Suppose the electrons in a crystal responded only half as strongly to shear strain. How would the mobility gain under tension change? The curves already drawn are enough for a prediction.

The model is a germanium-like conduction band with four equivalent valleys. Tension along [110] splits them into two pairs. Electrons move into the lower pair, whose mass along [110] is light, so a current in that direction flows more easily. Only this transfer is counted; in a real crystal, strain also changes the masses and the scattering between valleys.

Start with the three black dots in panel (a), where the valley splitting $\Delta$ equals the thermal energy $kT$. Follow their dotted lines into panel (b) and compare the heights of the dots there. The tensions and temperatures differ, but the ratio $\Delta/kT$ is the same.

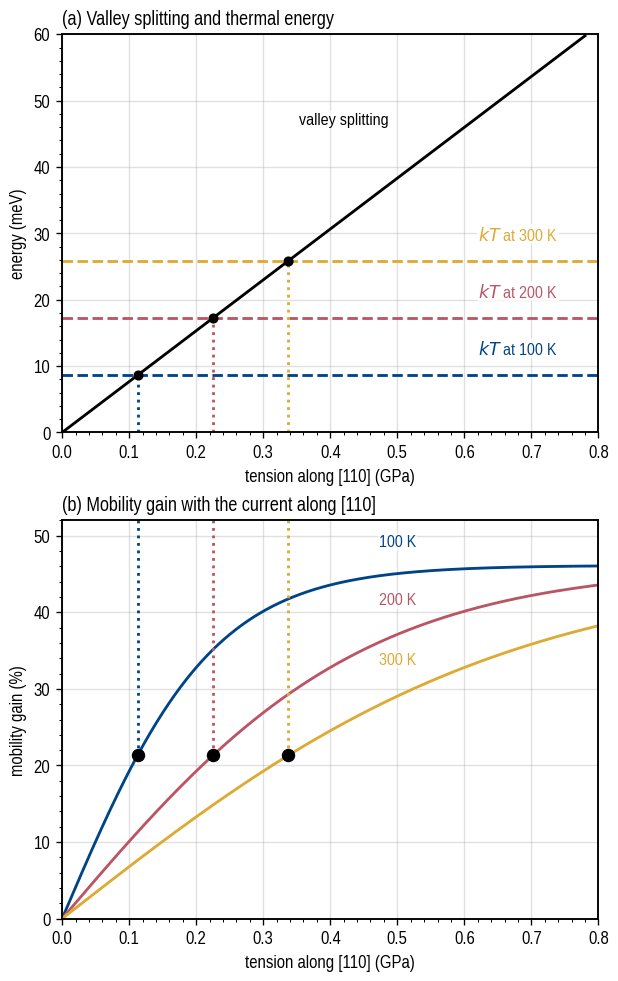

Now double all three tensions, to about 0.22, 0.45 and 0.67 GPa, so that $\Delta = 2kT$ in each case. Read the blue curve at the first, the red at the second and the yellow at the third: the heights agree again. The gain depends on tension and temperature only through $\Delta/kT$. Since $\Delta$ is proportional to tension, the three curves are one curve, stretched sideways in proportion to $T$.

**Prediction: halve the shear deformation potential**, the constant that converts shear strain into valley splitting, and keep the masses and elastic constants.

- **Panel (a):** the black line becomes half as steep. The dashed lines stay, so each crossing moves to twice its present tension.
- **Panel (b):** every curve stretches sideways by a factor of two. The new 100 K curve should lie exactly on the red curve now labelled 200 K, because halving $\Delta$ has the same effect on the ratio as doubling $T$.
- **The ceiling:** the level at which the blue curve flattens should not move. There, nearly all electrons are already in the lower pair, and the gain is set by the masses alone.

To get a number for 300 K and 0.6 GPa, read the present yellow curve at half that tension, 0.3 GPa. The predicted gain is about 19 %, compared with about 33 % now. Half the splitting leaves more than half the gain, because the curve bends over. At 100 K and 0.8 GPa the loss is much smaller: the gain drops only from the blue curve to the red one at the right edge.

The deformation potential therefore sets how much tension is needed, while the masses set how much can be gained.

Now use the rule yourself: at what temperature would the weakened crystal reproduce today's yellow curve? Half the splitting needs half the thermal energy, so the answer is 150 K.

Run time: a run of the calculation behind this took 0.06 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
